# First-order force error against second-order energy error

## Statement

Let a trial density differ from the ground-state density $n_0$ by $\delta n$, at fixed nuclei and fixed electron number. The errors of the energy and of the force along a nuclear coordinate $R$ are

$$\delta E=\delta E_2+O(\delta n^3),\qquad \delta E_2=-\tfrac12\langle\delta n|\chi^{-1}|\delta n\rangle,\qquad \delta F=-\langle u|\delta n\rangle .$$

Here $u=\partial v/\partial R$ is the derivative of the external potential, and $\chi$ is the static density response of the interacting system. The two errors obey

$$|\delta F|\le\sqrt{2K\,\delta E_2},\qquad K=-\langle u|\chi|u\rangle\ge0, \tag{1}$$

and the bound is attained. Along a fixed direction of $\delta n$ with $\delta F\ne0$, the force error vanishes as the square root of the energy error.

**Premises and conventions.** Hartree atomic units are used, with energies in $E_h$ and lengths in $a_0$. The bracket $\langle a|b\rangle$ means $\int ab\,d^3r$, or a sum in a model of discrete sites.

1. The density is represented in a finite basis that does not move with the nuclei. The admissible changes $\delta n$ form a linear space of functions with zero integral, and $P$ is the orthogonal projector onto that space.
2. The energy is $E[n;R]=G[n]+\langle v|n\rangle+E_{nn}(R)$, with a local potential $v$ and the nuclear repulsion $E_{nn}$. The functional $G$ contains the kinetic and electron interaction energies and has no explicit dependence on $R$. All terms are smooth near the ground state.
3. The density $n_0$ minimises $E$, and the Hessian $M=PG''[n_0]P$ is positive definite on the admissible space. Inverses of $M$ and $\chi$ are taken on that space.
4. Energy and force are evaluated with the same trial density, the force as $F[n]=-\langle u|n\rangle-dE_{nn}/dR$. An error is the trial value minus the ground-state value.

## Problem 1. The energy error

Show that $\chi=-M^{-1}$ and that the energy error starts with $\delta E_2$.

**Solution.** The energy is stationary under admissible changes:

$$P\,(G'[n_0]+v)=0. \tag{2}$$

In the Taylor expansion

$$\delta E=\langle G'[n_0]+v|\delta n\rangle+\tfrac12\langle\delta n|M|\delta n\rangle+O(\delta n^3)$$

the first term therefore vanishes.

Now add a weak potential $w$. By the definition of $\chi$, the ground-state density shifts by $\chi w$ to first order. Linearising (2) gives $M\chi w+Pw=0$, so

$$\chi w=-M^{-1}Pw .$$

Thus $M=-\chi^{-1}$, and the quadratic term of the expansion is $\delta E_2$, which is positive for $\delta n\neq0$. Because $M$ includes the second derivative of the interaction energy, $\chi$ is the interacting response.

## Problem 2. The force error

Show that $F[n_0]$ is the negative slope of the ground-state energy $E_0(R)=E[n_0(R);R]$, and that $\delta F=-\langle u|\delta n\rangle$.

**Solution.** The chain rule gives

$$\frac{dE_0}{dR}=\Big\langle G'[n_0]+v\,\Big|\,\frac{dn_0}{dR}\Big\rangle+\langle u|n_0\rangle+\frac{dE_{nn}}{dR}.$$

The change $dn_0/dR$ is admissible, so (2) removes the first term. What remains is the Hellmann–Feynman theorem,

$$\frac{dE_0}{dR}=\langle u|n_0\rangle+\frac{dE_{nn}}{dR}=-F[n_0]. \tag{3}$$

The functional $F[n]$ is linear in $n$ apart from a constant. Hence

$$\delta F=F[n_0+\delta n]-F[n_0]=-\langle u|\delta n\rangle ,$$

with no remainder. Stationarity cancels the linear term of the energy, while the linear term of the force survives whenever $Pu\ne0$.

## Problem 3. The bound

Prove (1), and find the density errors for which it is an equality.

**Solution.** A displacement $dR$ changes the potential by $u\,dR$, so the ground-state density moves at the rate

$$y=\frac{dn_0}{dR}=\chi u,\qquad My=-Pu .$$

All three quantities in (1) can be written with the scalar product defined by $M$:

$$\delta F=\langle y|M|\delta n\rangle,\qquad K=\langle y|M|y\rangle,\qquad 2\,\delta E_2=\langle\delta n|M|\delta n\rangle .$$

The second form shows that $K\ge0$. The Cauchy–Schwarz inequality for this scalar product reads $\delta F^2\le K\cdot2\,\delta E_2$, which is (1). Since $M$ is positive definite, $\delta E=\delta E_2\,[1+O(\delta n)]$, and the bound holds to leading order with $\delta E$ in place of $\delta E_2$.

For $K>0$, equality requires $\delta n=s\,y$ with some length $s$. Then

$$\delta F=sK,\qquad \delta E_2=\tfrac12s^2K. \tag{4}$$

To first order in $s$, the trial density $n_0+sy$ is the ground-state density of the geometry $R+s$. At given $\delta E_2$, the largest force error thus comes from a density that belongs to a displaced nucleus. An error with $\langle y|M|\delta n\rangle=0$ raises the energy and leaves this force component unchanged.

Scaling any $\delta n$ by $\epsilon$ multiplies $\delta F$ by $\epsilon$ and $\delta E_2$ by $\epsilon^2$. This proves the square-root law: one more decimal place in the force takes two more in the energy.

## Problem 4. The meaning of K

Show that $K$ is the amount by which electronic relaxation lowers the force constant $k=d^2E_0/dR^2$.

**Solution.** Differentiating (3) gives

$$k=\Big\langle\frac{\partial^2v}{\partial R^2}\Big|n_0\Big\rangle+\frac{d^2E_{nn}}{dR^2}+\langle u|y\rangle .$$

The first two terms form the force constant $k_{\rm fr}$ at frozen density. The last term is $\langle u|\chi|u\rangle=-K$. Therefore

$$k=k_{\rm fr}-K .$$

Where $k\ge0$, it follows that $K\le k_{\rm fr}$ and $|\delta F|\le\sqrt{2k_{\rm fr}\,\delta E_2}$. This weaker bound can be evaluated from $n_0$ without the response function.

## Problem 5. From the orbital gradient to both errors

Describe the trial orbitals by independent real angles $x$ of rotation between occupied and virtual orbitals, with $x=0$ in the ground state. Take an orbital energy $E(x)$ whose minimum at fixed density is $E[n;R]$, and let its Hessian $A$ at $x=0$ be positive definite with smallest eigenvalue $\lambda$. Define the orbital gradient as $g=\partial E/\partial x$, with Euclidean norm $|g|$ and angles in radians. Show that, to leading order in $g$,

$$\delta E\le\frac{|g|^2}{2\lambda},\qquad |\delta F|\le\sqrt{2K\,\delta E}\le|g|\sqrt{\frac K\lambda}. \tag{5}$$

**Solution.** To leading order $g=Ax$ and $\delta n=Jx$, where $J=\partial n/\partial x$. With $b=J^{\mathsf T}u$,

$$\delta E=\tfrac12\,g^{\mathsf T}A^{-1}g,\qquad \delta F=-b^{\mathsf T}A^{-1}g. \tag{6}$$

A weak potential $w$ adds $J^{\mathsf T}w$ to the gradient and moves the minimum to $x=-A^{-1}J^{\mathsf T}w$. The orbital and density descriptions have the same minimising density, so

$$\chi=-JA^{-1}J^{\mathsf T},\qquad K=b^{\mathsf T}A^{-1}b .$$

The Cauchy–Schwarz inequality with the scalar product defined by $A^{-1}$ gives $\delta F^2\le2K\,\delta E$, with equality for $g$ parallel to $b$. The largest eigenvalue of $A^{-1}$ is $1/\lambda$, so $2\,\delta E\le|g|^2/\lambda$. Together these are (5).

## Problem 6. A two-bond model of H₂O

Model the process gas H₂O by two O–H bonds $j=1,2$. Each bond has two orthonormal site functions and one doubly occupied orbital,

$$\varphi_j=\cos\theta_j\,|\mathrm O_j\rangle+\sin\theta_j\,|\mathrm H_j\rangle,\qquad 0<\theta_j<\pi/2 .$$

The site occupations are $1+p_j$ on oxygen and $1-p_j$ on hydrogen, with $p_j=\cos2\theta_j$. The hopping element is a constant $-t$. The site potentials are $-\Delta_j/2$ on oxygen and $+\Delta_j/2$ on hydrogen, where $\Delta_j=\Delta+\gamma(R_j-R_*)$ depends on the bond length $R_j$. The interaction energy is $\tfrac12U(p_1^2+p_2^2)+Wp_1p_2$.

The parameters are assumed, and all results below are the model's: $t$ = 0.2 $E_h$, $\Delta$ = 0.3 $E_h$, $U$ = 0.4 $E_h$, $W$ = 0.1 $E_h$ and $\gamma$ = 0.2 $E_h/a_0$. Find $K$ for the coordinate $R=R_1$, and find $\lambda$, at the reference geometry $R_1=R_2=R_*$.

**Solution.** The hopping energy of a bond is $-2t\sin2\theta_j=-2t\sqrt{1-p_j^2}$, so

$$E=\sum_{j=1}^2\Big[-2t\sqrt{1-p_j^2}-\Delta_jp_j+\tfrac12Up_j^2\Big]+Wp_1p_2+E_{nn}. \tag{7}$$

For $U>W>0$ this function of $p_1,p_2$ is strictly convex. Its minimum is therefore unique and symmetric, $p_1=p_2=p_0$, with

$$\frac{2tp_0}{\sqrt{1-p_0^2}}+(U+W)\,p_0=\Delta .$$

The root is $p_0$ = 0.325. Write $\sigma=\sqrt{1-p_0^2}$. In the coordinates $p_1,p_2$,

$$M=\begin{pmatrix}d&W\\W&d\end{pmatrix},\qquad d=\frac{2t}{\sigma^3}+U,\qquad u=\begin{pmatrix}-\gamma\\0\end{pmatrix},$$

and consequently

$$K=u^{\mathsf T}M^{-1}u=\frac{\gamma^2d}{d^2-W^2}.$$

The values are $d$ = 0.873 $E_h$ and $K$ = 0.0464 $E_h/a_0^2$.

The rotation angles $x_j$ are the deviations of $\theta_j$ from their ground-state value, and $dp_j/d\theta_j=-2\sigma$ there. Since the first derivatives of $E$ vanish at the minimum,

$$A=4\sigma^2M,\qquad b=\begin{pmatrix}2\sigma\gamma\\0\end{pmatrix}.$$

The eigenvalues of $A$ are $4\sigma^2(d\pm W)$. The larger is 3.48 $E_h$, and the smaller is $\lambda$ = 2.77 $E_h$.

## Problem 7. H₂O at a given gradient norm

A self-consistent calculation on this model stops at $|g|$ = 1 × 10⁻⁵ $E_h$. Bound the energy error and the error of the force along the first bond, and evaluate both for several directions of $g$. Then find the thresholds that ensure $|\delta F|\le\tau$ for $\tau$ = 1 × 10⁻⁷ $E_h/a_0$. Work to leading order in $g$.

**Solution.** By (5), the energy error is at most 1.81 × 10⁻¹¹ $E_h$, or 4.92 × 10⁻¹⁰ eV. The force error is at most 1.30 × 10⁻⁶ $E_h/a_0$, or 6.66 × 10⁻⁵ eV/Å.

For a given direction, (6) becomes

$$\delta E=\frac{d\,|g|^2-2Wg_1g_2}{8\sigma^2(d^2-W^2)},\qquad \delta F=-\frac{\gamma\,(d\,g_1-Wg_2)}{2\sigma\,(d^2-W^2)} .$$

| Direction of $g$ | $\delta E$ in $E_h$ | $\delta F$ in $E_h/a_0$ | $\lvert\delta F\rvert/\sqrt{2K\,\delta E}$ |
|---|---|---|---|
| $(1,1)$ | 1.44 × 10⁻¹¹ | −7.69 × 10⁻⁷ | 0.665 |
| $(1,-1)$ | 1.81 × 10⁻¹¹ | −9.67 × 10⁻⁷ | 0.747 |
| $(1,0)$ | 1.62 × 10⁻¹¹ | −1.23 × 10⁻⁶ | 1 |
| $(W,d)$ | 1.58 × 10⁻¹¹ | 0 | 0 |

The direction $(1,-1)$ is the eigenvector belonging to $\lambda$ and attains the energy bound. The direction $(1,0)$ is parallel to $b$ and attains (1). By (4), its density is that of a molecule whose first bond length is changed by $s=\delta F/K$ = −2.64 × 10⁻⁵ $a_0$. The direction $(W,d)$ puts the whole density error into the second bond, so the force along the first bond has no error although the energy has one.

The force error $|\delta F|$ is plotted with its two bounds from (5) against the direction $\psi$ of the gradient $g=|g|(\cos\psi,\sin\psi)$, at fixed $|g|$ = 1 × 10⁻⁵ $E_h$. It touches the bound $\sqrt{2K\,\delta E}$ in the direction $(1,0)$ and falls to zero in the direction $(W,d)$, at $\psi$ = 83.5°, while that bound varies little. The two bounds meet in a different direction, $(1,-1)$, so the force error stays below $|g|\sqrt{K/\lambda}$ for every $\psi$.

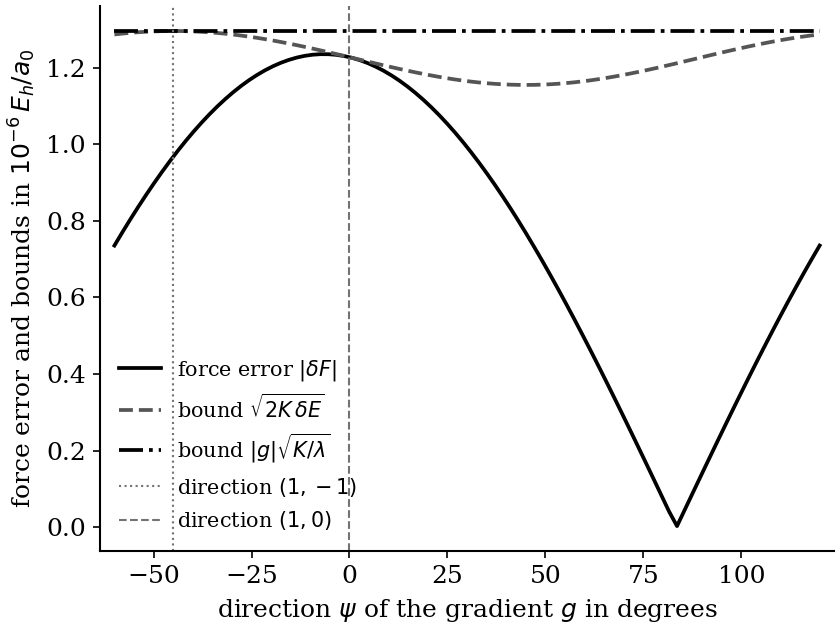

By (5), the force tolerance is met if either of the conditions

$$\delta E\le\frac{\tau^2}{2K},\qquad |g|\le\tau\sqrt{\frac\lambda K}$$

holds. The thresholds are 1.08 × 10⁻¹³ $E_h$ for the energy error and 7.72 × 10⁻⁷ $E_h$ for the gradient norm. Starting from $|g|$ = 1 × 10⁻⁵ $E_h$, the gradient norm and the force bound must fall by a factor of 13.0, and the energy bound then falls by the square of that factor, 168.